Hi Nomvula,

For ten years at 420 K, enter a trap density of $4\times10^{17}$ cm⁻³ in the design exercise. The $10^{17}$ cm⁻³ we had pencilled in keeps the silver within the 3 µm limit at 400 K (black dot), but not at 420 K. Panel (a) holds only for 400 K, so I got the new density from panel (b).

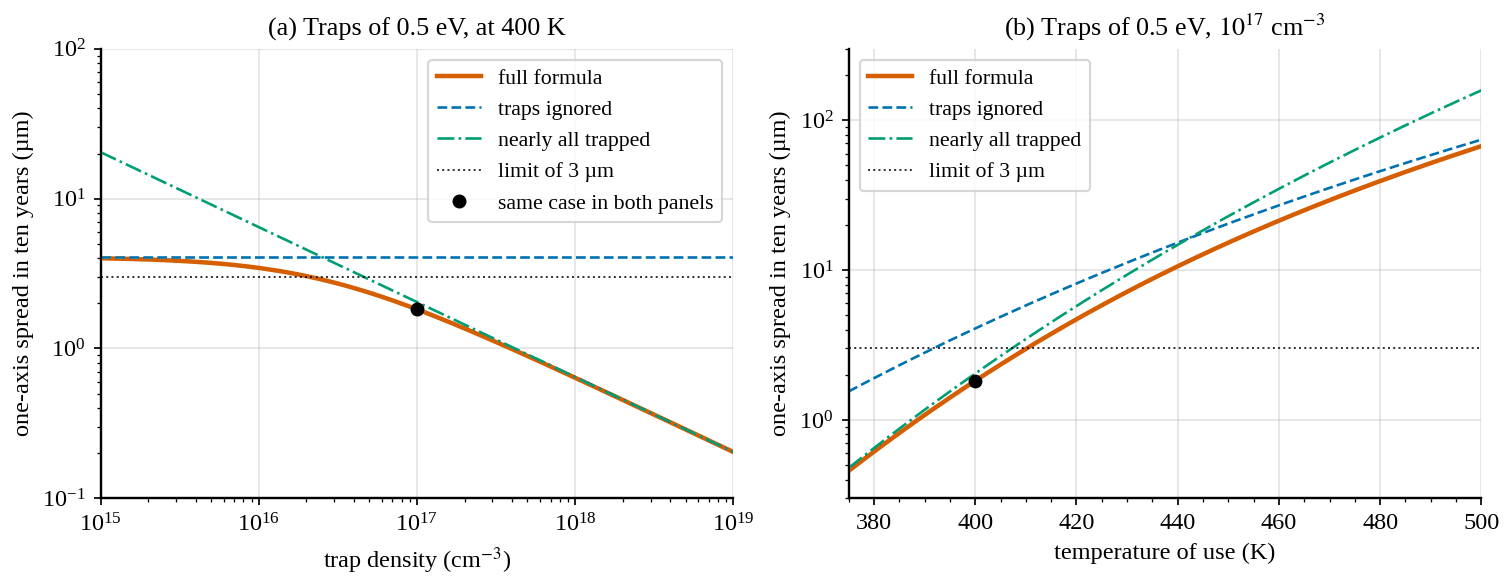

Go to 420 K in panel (b) and read the blue dashed and orange curves. Only free atoms move, and the spread grows as the square root of the diffusivity, so (orange/blue)² is the fraction of silver that is free. I get about one third, which means two trapped atoms for each free one.

To bring the orange curve down to the dotted line, the free fraction must fall to (3 µm/blue)², about 0.14. That is roughly six trapped atoms per free one. At fixed temperature this ratio is proportional to the trap density, so the minimum is three times the present density, $3\times10^{17}$ cm⁻³.

My $4\times10^{17}$ adds some margin: with eight trapped per free atom, one ninth of the silver is free, and the spread is a third of the blue value. Check that against your own reading; it should land just under the limit.

Two conditions come with this number:

- **The limit is a root-mean-square spread along one axis.** Some atoms will travel farther than 3 µm. If you need a hard boundary, set a tighter limit and repeat the steps.
- **This is model silver in silicon.** The 1.0 eV hopping barrier and the 0.5 eV trap binding are chosen values, and the diffusivity of real silver could differ by orders of magnitude. The model also assumes no electric field and far fewer silver atoms than traps. Please don't use the density as a wafer specification.

If the temperature of use changes again, the same two readings will give you the new density.

Best wishes